When does metallic indium appear on InP in a methane-starved CH₄/H₂/Ar plasma, and how fast does it grow?

Question

I am working with a model of InP etching in which phosphorus and indium leave the surface by separate routes, and I want to know what happens when the methane supply is cut too far. Fluxes are counted per unit wafer area and unit time. All values in this list are assumed parameters of the model.

• Singly charged ions arrive with current density J = 1 mA/cm². On average each sputters Y_P = 0.15 phosphorus atoms and can sputter up to Y_In = 0.1 indium atoms.

• Hydrogen atoms arrive with flux Γ_H = 3 × 10¹⁷ cm⁻² s⁻¹. A fraction η_H = 0.02 of them leaves bound in PH₃.

• Methyl radicals arrive with flux b·x, where x is the methane fraction of the feed gas and b = 3 × 10¹⁷ cm⁻² s⁻¹. At most a fraction η_M = 0.3 of them leaves bound in In(CH₃)₃.

• The atomic density of metallic indium is n_In = 4 × 10²² cm⁻³, and the density of InP formula units is n_InP = 2 × 10²² cm⁻³.

None of these parameters depends on x. Each run starts with a surface free of metal and lasts T = 120 s. In parts (a) to (c), the metal does not shield the InP from the plasma.

(a) Below which methane fraction does metal accumulate?

(b) At a constant x₁ = 3 %, what mean thickness of metal forms, and what depth of InP is consumed?

(c) If x instead falls linearly from x₀ = 12 % to x₁ during the run, when does metal appear, and how much is there at the end? Can I just use the average methane fraction?

(d) How does (b) change if the metal forms flat islands of a fixed, assumed height L = 200 nm that stop phosphorus loss from the InP beneath them?

Answer

All four parts follow from counting indium atoms. The numbers rest on your assumed parameters, so they are results for this model.

Premises and the atom balance

Let G_P be the flux of phosphorus atoms leaving the solid, and let G_In be the largest flux of indium atoms that the plasma can carry away. I take the following as premises:

1. The remaining InP stays stoichiometric, so each phosphorus atom lost frees one indium atom.

2. Freed indium that is not removed becomes metal at once, with no nucleation barrier.

3. Indium moves freely over the surface, and the capacity G_In applies to freshly freed atoms and accumulated metal alike.

4. No products return to the surface, and no hydrocarbon film forms.

Define the mean thickness h as the volume of metal per unit wafer area. The metal then holds n_In·h atoms per unit area, whatever its shape. If r is the actual flux of indium leaving,

n_In·dh/dt = G_P − r.

While metal is present, there is indium available to use the full capacity, and r = G_In. On a surface without metal, removal cannot outrun supply, and r is the smaller of G_P and G_In. Therefore

n_In·dh/dt = G_P − G_In for h > 0,
n_In·dh/dt = max(G_P − G_In, 0) for h = 0.  (1)

Starting from h = 0 with constant fluxes, the surface stays free of metal if G_P ≤ G_In. In the opposite case, integration gives

h = (G_P − G_In)·t/n_In for G_P > G_In.  (2)

(a) The threshold

With e the elementary charge, the ion flux is

Γ_i = J/e = (1 mA/cm²)/(1.602 × 10⁻¹⁹ C) = 6.24 × 10¹⁵ cm⁻² s⁻¹.

One PH₃ molecule takes three hydrogen atoms and removes one phosphorus atom. Adding sputtering,

G_P = η_H·Γ_H/3 + Y_P·Γ_i
= (2.00 × 10¹⁵ + 9.36 × 10¹⁴) cm⁻² s⁻¹
= 2.94 × 10¹⁵ cm⁻² s⁻¹.

One In(CH₃)₃ molecule takes three methyl radicals and removes one indium atom, so

G_In = Y_In·Γ_i + k·x, with k = η_M·b/3.

Here Y_In·Γ_i = 6.24 × 10¹⁴ cm⁻² s⁻¹ and k = 3.00 × 10¹⁶ cm⁻² s⁻¹. Setting G_In = G_P gives the critical methane fraction

x_c = [η_H·Γ_H + 3(Y_P − Y_In)·Γ_i]/(η_M·b) = 7.71 %.

The excess flux can now be written as

G_P − G_In = k·(x_c − x),  (3)

so metal accumulates for x < x_c. Since Y_P > Y_In in this model, raising the ion current raises x_c: the extra ions free more indium than they can remove.

(b) Constant methane starvation

At x₁ = 3 %, which is below x_c, the capacity is G_In = 1.52 × 10¹⁵ cm⁻² s⁻¹. By (2), the metal grows at the rate

dh/dt = (1.41 × 10¹⁵ cm⁻² s⁻¹)/(4 × 10²² cm⁻³) = 3.53 × 10⁻⁸ cm/s = 0.353 nm/s.

After 120 s its mean thickness is h = 42.4 nm.

Each phosphorus atom lost consumes one formula unit, so the InP boundary recedes by

d = G_P·T/n_InP = (2.94 × 10¹⁵ cm⁻² s⁻¹)(120 s)/(2 × 10²² cm⁻³) = 176 nm.

Dividing the two results eliminates the time:

h/d = (n_InP/n_In)·(1 − G_In/G_P) = 0.240.

The factor 1 − G_In/G_P = 0.481 is the fraction of the freed indium that stays behind as metal.

(c) A falling methane supply

Write x(t) = x₀ − w·t, with w = (x₀ − x₁)/T = 7.50 × 10⁻⁴ s⁻¹, and take the methyl flux to follow x without delay. Because x₀ > x_c, the second line of (1) keeps h at zero until x reaches x_c. That happens at

t₀ = (x₀ − x_c)/w = 57.2 s.

From then on, (3) gives G_P − G_In = k·w·(t − t₀). Integrating (1) from t₀,

h = k·w·(t − t₀)²/(2n_In) for t₀ ≤ t ≤ T.

The growth starts quadratically, because the excess flux itself starts from zero. At the end of the run,

h = (2.25 × 10¹³ cm⁻² s⁻²)(62.8 s)²/(2 × 4 × 10²² cm⁻³) = 11.1 nm.

Putting the average fraction, 7.5 %, into (2) and (3) would give 1.86 nm, which is too small. Averaging amounts to integrating G_P − G_In over the whole run, including the interval before t₀ in which it is negative. That interval subtracts k·w·t₀²/(2n_In) = 9.22 nm of metal at a time when there was none to remove.

(d) Islands that shield the InP

Islands of height L covering a fraction θ of the wafer have mean thickness h = θ·L. Take the exposed InP to lose phosphorus at the same flux G_P as before, so that the wafer average is (1 − h/L)·G_P. By premise 3 the indium capacity remains G_In. The balance becomes

n_In·dh/dt = (1 − h/L)·G_P − G_In.  (4)

At h = 0 the right side is G_P − G_In, so the threshold x_c is unchanged. For G_P > G_In, rewrite (4) as dh/dt = (h_∞ − h)/τ. Its solution with h(0) = 0 is

h = h_∞·[1 − exp(−t/τ)],

where

h_∞ = L·(1 − G_In/G_P) = 96.2 nm,
τ = n_In·L/G_P = (4 × 10²² cm⁻³)(2.00 × 10⁻⁵ cm)/(2.94 × 10¹⁵ cm⁻² s⁻¹) = 272 s.

The coverage tends to 1 − G_In/G_P = 48.1 %, at which the exposed InP frees indium just as fast as the plasma removes it. At t = T the mean thickness is h = 34.3 nm and the coverage is 17.1 %.

Every freed indium atom has either left or joined the metal, so the mean depth of InP consumed is

d = (G_In·T + n_In·h)/n_InP = 160 nm.

To compare with (2), set u = t/τ. Since h_∞/τ = (G_P − G_In)/n_In, the linear law reads h_lin = h_∞·u, and

h/h_lin = [1 − exp(−u)]/u.

For u > 0, Taylor's theorem gives u − u²/2 < 1 − exp(−u) < u, and hence

0 < (h_lin − h)/h_lin < t/(2τ).

In your run the islands hold 19.1 % less metal than (2) predicts, within the bound of 22.0 %. For these shielding islands, equation (2) is thus an upper limit on the mean thickness, and h falls short of h_lin by less than a fraction t/(2τ) of h_lin.

The methane fraction x, constant during each run, is varied in the plot, which shows the mean metal thickness after T = 120 s without shielding and with islands of height L = 200 nm, all other parameters being as you assumed. In both cases the surface stays free of metal above x_c = 7.71 %, and below it the thickness is proportional to x_c − x. Because τ does not depend on x, the islands hold 19.1 % less metal at every fraction below the threshold.

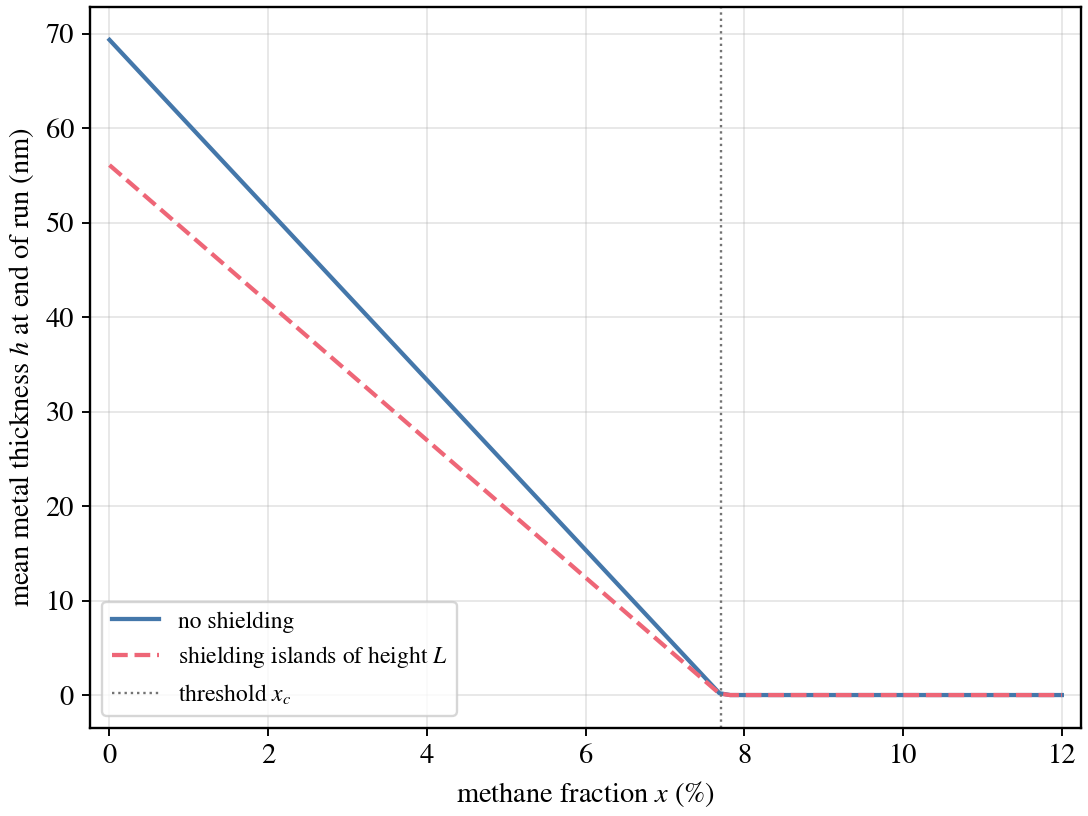

